Two-marker separation of interstitial and vacancy supersaturations: comments on the intrinsic-silicon assumption

1. On "S_I = [(1 − f_B)e_A − (1 − f_A)e_B]/(f_A − f_B) and S_V = (f_A e_B − f_B e_A)/(f_A − f_B)"

These solve the pair e = f S_I + (1 − f)S_V, written once for marker A and once for marker B, with f_A ≠ f_B. Here S_I and S_V are the concentrations of neutral interstitials and neutral vacancies divided by their equilibrium values. The enhancement e is the diffusivity divided by D*, the equilibrium diffusivity in intrinsic silicon, and f is the interstitial share of D*.

The solution is linear. An error δe_A therefore moves S_I by (1 − f_B)δe_A/(f_A − f_B) and S_V by −f_B δe_A/(f_A − f_B). At given coefficients in the numerators, errors grow as 1/|f_A − f_B|.

2. On "e = f S_I + (1 − f)S_V"

The assumption examined here enters in this line: D* and f are intrinsic values, so the electron concentration n must equal the intrinsic concentration n_i throughout the marker. A donor marker supplies electrons and breaks this condition itself. The comments below drop it and keep the following premises:

- The markers are buried, fully ionised donors in otherwise undoped silicon, far enough apart that each sets its own n.
- S_I and S_V are uniform in space and the same for both markers, but may vary in time.
- Donor–defect pairs are in local equilibrium and are a small part of the donor concentration C.
- Charge is locally neutral, Boltzmann statistics hold, and the charge of defects is left out of the balance.

3. On the flux: what n changes

Let X stand for I or V, and put u = n/n_i. A donor A⁺ moves as a positive pair A⁺X⁰, with concentration proportional to S_X C, or as a neutral pair A⁺X⁻, with concentration proportional to S_X C u. Let b be the neutral pair's share of the transport at u = 1, taken equal for both channels of a marker.

The field is −(kT/q) ∂ln u/∂x, with q the elementary charge. It adds a drift term to the flux of the positive pair. With D_X the intrinsic equilibrium diffusivity through channel X,

J_X = −D_X S_X {(1 − b)[∂C/∂x + C ∂ln u/∂x] + b ∂(uC)/∂x}.

The doping thus acts twice: through the field in the first term, and through the larger supply of X⁻ in the second.

4. On neutrality: the flux becomes a gradient

From n − p = C and np = n_i², with p the hole concentration, follows C = n_i(u − 1/u), hence uC = n_i(u² − 1). Inserting this gives

J_X = −D_X S_X ∂G/∂x, G = 2n_i[(1 − b)(u − 1) + b(u² − 1)/2].

With u = C/(2n_i) + √(1 + C²/(4n_i²)), the expansion for small C/n_i is

G = C + (1 + b)C²/(4n_i) + …

The first term is the intrinsic law. The second is the first correction.

5. On the width: how the correction reaches e

Let the marker have dose Q = ∫C dx and variance s². Adding the two channels gives ∂C/∂t = D* e ∂²G/∂x². Multiplying by x and integrating shows that the centre stays fixed. Multiplying by x², measured from the centre, and integrating by parts twice gives

d(s²)/dt = 2D* e (1/Q)∫G dx.

For a Gaussian marker (1/Q)∫C² dx = Q/(2√π s). To first order, then,

d(s²)/dt = 2D* e [1 + κ(s)], κ(s) = (1 + b)Q/(8√π n_i s).

The Gaussian may be used here because the intrinsic law keeps an initially Gaussian marker Gaussian, and κ is already of first order.

6. On the anneal: which width belongs in κ

The marker broadens from s₀ to s₁, and κ falls as it does. At lowest order d(s²) = 2D* e dt, so the average of κ weighted with e is an average over s². Since

∫d(s²)/s = 2(s₁ − s₀) and s₁² − s₀² = (s₁ − s₀)(s₁ + s₀),

the average of 1/s is 2/(s₀ + s₁). The enhancement read from the broadening is therefore

e′ = (s₁² − s₀²)/(2D* t) = e(1 + κ), κ = (1 + b)Q/[4√π n_i(s₀ + s₁)],

where t is the annealing time and e, S_I and S_V now mean time averages. The history of S_I and S_V enters κ through the final width.

7. On the separation: common and unequal errors

Put e′ in place of e in the two solutions. With κ_m = (κ_A + κ_B)/2 and Δ = κ_A − κ_B, the shifts are

δS_I = κ_m S_I + Δ[(1 − f_B)e_A + (1 − f_A)e_B]/[2(f_A − f_B)],
δS_V = κ_m S_V − Δ(f_A e_B + f_B e_A)/[2(f_A − f_B)].

The common part κ_m rescales both supersaturations and carries no factor 1/(f_A − f_B). The difference Δ carries that factor, and it enters S_I and S_V with opposite signs.

8. On the size: arsenic and antimony at 1000 °C

Let A be arsenic and B antimony. Both markers start as Gaussians with s₀ = 20 nm and are annealed for 600 s. The doses are 2 × 10¹³ cm⁻² for arsenic and 5 × 10¹² cm⁻² for antimony. The model parameters are assumed:

- n_i = 10¹⁹ cm⁻³, and b = 0.5 for both markers
- f_A = 0.4 and f_B = 0.02
- D* = 1.5 × 10⁻¹⁵ cm²/s for arsenic and 10⁻¹⁵ cm²/s for antimony
- time averages S_I = 10 and S_V = 0.1

The true enhancements are e_A = 4.06 and e_B = 0.298. The lowest-order final widths are 33.6 nm and 20.9 nm, which give κ_A = 7.89 % and κ_B = 2.59 %.

The uncorrected separation then returns S_I = 10.8 and S_V = 0.0913. In this model the interstitial value is too high by 8.1 %, and the vacancy value is too low by 8.7 %.

The sign of the vacancy error comes from Δ. The common part alone would raise S_V by 5.2 %, while the difference part lowers it by 14 %.

Both shifts are proportional to 1 + b when the markers share one b. Letting b run from 0 to 1 multiplies them by factors from 2/3 to 4/3 relative to the case above.

9. On stopping at first order

The full G of comment 4 can be integrated over the initial arsenic Gaussian. It raises the initial broadening rate by 11.1 %, against 10.6 % from κ(s₀). The two increments differ by less than a tenth of the first-order one.

10. On removing the correction

Each κ contains the dose and the two widths of its own marker, besides n_i and b. Dividing each measured enhancement by its 1 + κ before solving for S_I and S_V removes the first-order error.

The doses can also be matched. If both markers have the same b and the same Q/(s₀ + s₁), then Δ = 0, and the ratio S_I/S_V comes out unchanged to first order. In the model above this requires an antimony dose of 1.52 × 10¹³ cm⁻². Both supersaturations are then too high by the same 7.89 %.

The plot below shows the first-order relative errors of the uncorrected S_I and S_V against the antimony dose, with the arsenic dose held at 2 × 10¹³ cm⁻² and all other values as in comment 8. The interstitial error hardly changes, while the vacancy error rises steeply, passes through zero at 1.04 × 10¹³ cm⁻² and meets the interstitial error at the matched dose. The dose at which S_V happens to come out right is thus not the one that preserves S_I/S_V.

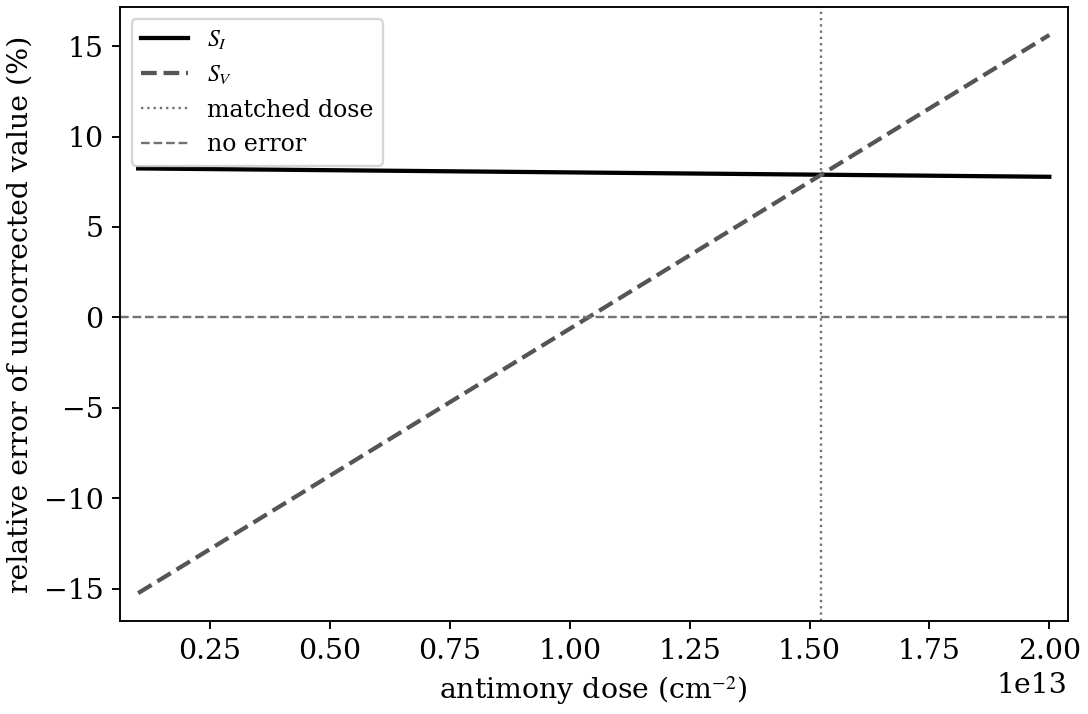

